Limits and scaling of the orbital-occupation formula for interface anisotropy

1. The formula

Take independent electrons in real d orbitals, with z normal to the interface and the magnetization along the unit vector m. The spin-orbit term is ζ L·S, with ζ > 0 and with L and S in units of ħ. Define the anisotropy per site as K = E(m along x) − E(m along z), so that K > 0 favours perpendicular magnetization. Until section 6, replace the coupling by its spin-conserving part, ±(ζ/2) L·m.

Predict: does an Lz matrix element between an occupied and an empty state favour z or x?

Diagonal elements of L vanish in real orbitals, so there is no first-order shift. In second order two coupled levels repel by equal amounts, which cancel if both are occupied. An occupied state o and an empty state u of the same spin lower the energy by (ζ²/4)|⟨o|L·m|u⟩|²/(E_u − E_o). Subtracting the two directions gives

K = (ζ²/4) Σ_o Σ_u [|⟨o|Lz|u⟩|² − |⟨o|Lx|u⟩|²]/(E_u − E_o).   (1)

An Lz element therefore favours z. The premises are zero temperature and gaps large compared with the coupling elements. For fractional occupations f, weighting each level shift by its occupation gives each pair the factor f_lower − f_upper. At temperature T this yields the free-energy difference at fixed electron number, to order ζ².

2. A model and its dimensionless groups

Model a Co site at a Co/MgO interface by two orbitals: d(xy), labelled 1, and d(x²−y²), labelled 2 and higher by Δ > 0. Their angular factors are sin 2φ and cos 2φ, so Lz = −i∂/∂φ connects them with an element of magnitude 2. Both are built from magnetic quantum numbers ±2, which Lx and Ly change by one, so these operators vanish within the pair.

Both orbitals form bands of identical dispersion, each with a constant density of states 1/W over a width W. The coupling connects states of equal wave vector. The minority-spin bands hold n = n₁ + n₂ electrons per site, with 0 < n < 2. The majority-spin bands lie lower by the exchange splitting J and are taken to be full. With p = n₁ − n₂, equation (1) becomes

K = ζ²p/Δ.   (2)

Predict: what happens if ζ, Δ, W, J and k_BT are all doubled at fixed n?

Every eigenvalue doubles and the occupations stay fixed, so K doubles. The anisotropy is thus ζ²/Δ times a function of n and four ratios: ζ/Δ, W/Δ, k_BT/Δ and J/Δ. Below, a crossover means the point where two leading asymptotes meet, and T = 0 unless stated.

3. Spin-orbit strength against the gap

Set W = 0 and n = 1, so that p = 1.

Predict: does K diverge as Δ → 0, as (2) suggests?

For m along x the splitting remains Δ. For m along z the 2 × 2 Hamiltonian has an off-diagonal element of magnitude ζ, and the splitting becomes D = √(Δ² + 4ζ²). The occupied level drops by half the increase, so K = (D − Δ)/2. Expanding the root gives

ζ ≪ Δ:  K = (ζ²/Δ)(1 − ζ²/Δ² + …),
ζ ≫ Δ:  K = ζ − Δ/2 + Δ²/(8ζ) + ….

The crossover lies at Δ = ζ. As the gap closes, K saturates at ζ.

4. Bandwidth and filling

Predict: if both bands cross the Fermi level, do added electrons change K?

Fill two bands, split by G, from their bottoms. Measured from their common centre, the energy per site is

E = Wn(n − 2)/4 + Wp²/4 − Gp/2.

The minimum is at p = G/W, unless this exceeds the largest allowed value, p_max = min(n, 2 − n). Inserting the minimum for G = Δ into (2) gives

K = (ζ²/Δ) min(n, 2 − n, Δ/W).   (3)

The smallest entry selects one of three regimes:

Electron regime, upper band empty: K = ζ²n/Δ.
Plateau, both bands partly filled: K = ζ²/W.
Hole regime, lower band full: K = ζ²(2 − n)/Δ.

On the plateau added electrons enter both bands equally and leave K unchanged. The crossover lies at W = Δ/p_max. Since p_max ≤ 1, a plateau requires W > Δ.

The corrections follow from E(G = Δ) − E(G = D). For W ≤ Δ/p_max this is p_max(D − Δ)/2, which has the expansions of section 3 and no dependence on W. For W ≥ D/p_max it is (D² − Δ²)/(4W) = ζ²/W, with no higher terms in ζ.

5. Temperature

Return to W = 0 and n = 1, to order ζ².

Predict: which energy replaces Δ in the denominator at high temperature?

The chemical potential lies midway between the levels, so Fermi-Dirac occupations give p = tanh y, with y = Δ/(4k_BT). Then

y ≫ 1:  K = (ζ²/Δ)[1 − 2 exp(−2y) + …],
y ≪ 1:  K = [ζ²/(4k_BT)](1 − y²/3 + …).

The gap is replaced by 4k_BT, and the crossover lies at T = Δ/(4k_B).

6. Exchange splitting

Now restore the spin-flip part of the coupling, at T = 0.

Predict: does it add to the same-spin anisotropy or oppose it?

Within the pair the full coupling is ζLzSz. For m along z it conserves spin. For m along x it flips spin, joining each majority orbital to the other minority orbital with an element of magnitude ζ. These transitions lower E(m along x) and add to K the opposing term

K_flip = −ζ²[(1 − n₂)/(J + Δ) + (1 − n₁)/(J − Δ)],   (4)

provided each denominator with nonzero weight is large compared with ζ. For J ≫ Δ,

K_flip = −ζ²(2 − n)/J + ζ²Δp/J² + ….

To leading order |K_flip|/K = (2 − n)Δ/(pJ), and this ratio must be small for (1) to represent the total.

In the hole regime n₁ = 1, and the majority bands are full if J > W(2 − n). There K + K_flip = KJ/(J + Δ). The factor multiplying K is 1 − Δ/J + … for J ≫ Δ and (J/Δ)(1 − J/Δ + …) for J ≪ Δ, with a crossover at J = Δ.

7. The gate

A voltage V across an oxide of thickness t and relative permittivity ε gives a field F = V/t, counted positive when it draws electrons to the Co. Let N be the number of sites per area and q the elementary charge. Assume that a fraction η of the induced charge εε₀F enters the minority pair, and that the gap shifts linearly with a length ℓ > 0:

δn = ηεε₀F/(qN),   δΔ = qℓF.

Predict: which of these two effects changes sign with the filling?

Define the same-spin gate coefficient β = N dK/dF = β_n + β_Δ. Outside the plateau, differentiating (3) gives

β_n = ±ηεε₀ζ²/(qΔ),   β_Δ = −Nqℓζ²p_max/Δ².   (5)

The filling term changes sign: it is positive in the electron regime and negative in the hole regime. On the plateau both terms vanish, because ζ²/W contains neither n nor Δ. Elsewhere their magnitudes are equal at

ℓ* = ηεε₀Δ/(q²N p_max),

and the filling term is the larger for ℓ < ℓ*. For a finite field that crosses no regime boundary, subtracting the two values of (3) gives

N δK = βF/(1 + qℓF/Δ).   (6)

The leading relative correction to the linear response is −qℓF/Δ.

8. Numbers for the Co/MgO model

Assume ζ = 50 meV, Δ = 0.5 eV, W = 1 eV, J = 1.5 eV, N = 10¹⁵ cm⁻², η = 0.4 and ℓ = 0.01 nm. For MgO take the compiled room-temperature static value ε = 9.8 (Hong 2013). The results belong to the model.

Here ζ/Δ = 0.10, and higher orders in ζ reduce K outside the plateau by 0.98%. The plateau runs from n = 0.50 to 1.5. For W = 0 and n = 1, as in section 5, the same Δ gives a thermal crossover at 1450 K.

Predict: electron and hole fillings with equal p_max have equal K. Do they share an easy axis?

Equations (3) to (5) give the following, with NK and NK_flip in mJ/m² and the coefficients in fJ/(V m):

n | NK | NK_flip | β_n | β_Δ
0.2 | 1.60 | −5.21 | 174 | −32.0
1 | 4.01 | −2.50 | 0 | 0
1.8 | 1.60 | −0.401 | −174 | −32.0

They do not. At n = 0.2 the spin-flip term outweighs the same-spin term and the magnetization prefers the plane. At the other two fillings it prefers the normal.

The plot below shows NK from (3), NK_flip from (4) and their sum against the filling, for ζ = 50 meV, Δ = 0.5 eV, W = 1 eV and J = 1.5 eV. The same-spin term is symmetric about n = 1, with its plateau between the electron and hole regimes, whereas the opposing spin-flip term weakens steadily as the minority bands fill. The sum is therefore negative at low filling and favours the normal above n = 0.50, which for these parameters coincides with the start of the plateau.

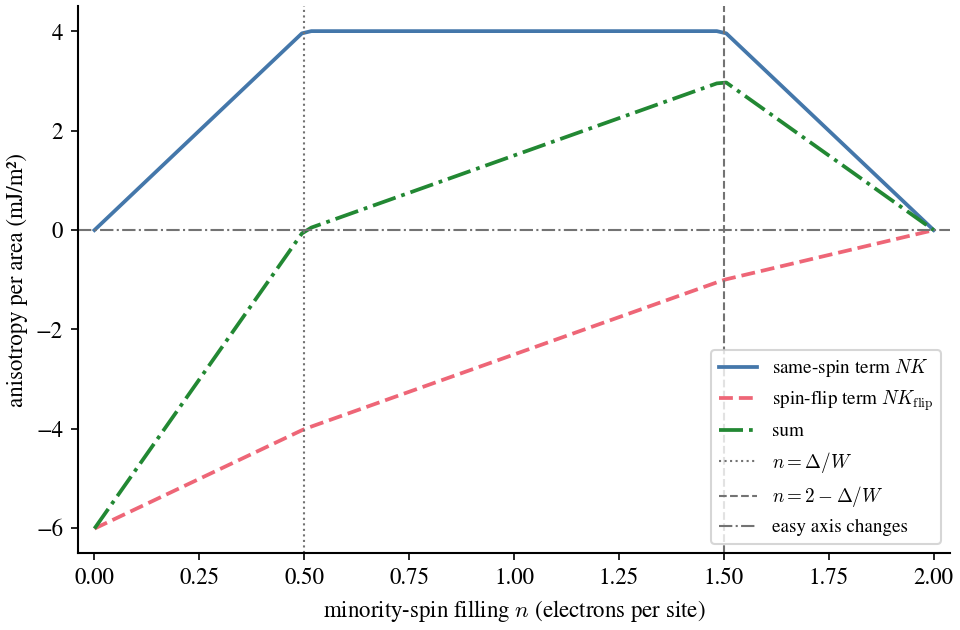

At n = 1.8, ℓ* = 0.054 nm exceeds the assumed ℓ, so the gate acts mainly through the filling. Applying 1 V across 2 nm of MgO gives δn = 0.0108 and δΔ = 5.0 meV, which keeps the system in the hole regime. By (6), the same-spin anisotropy falls by 0.102 mJ/m², or 6.4% of its value at zero field.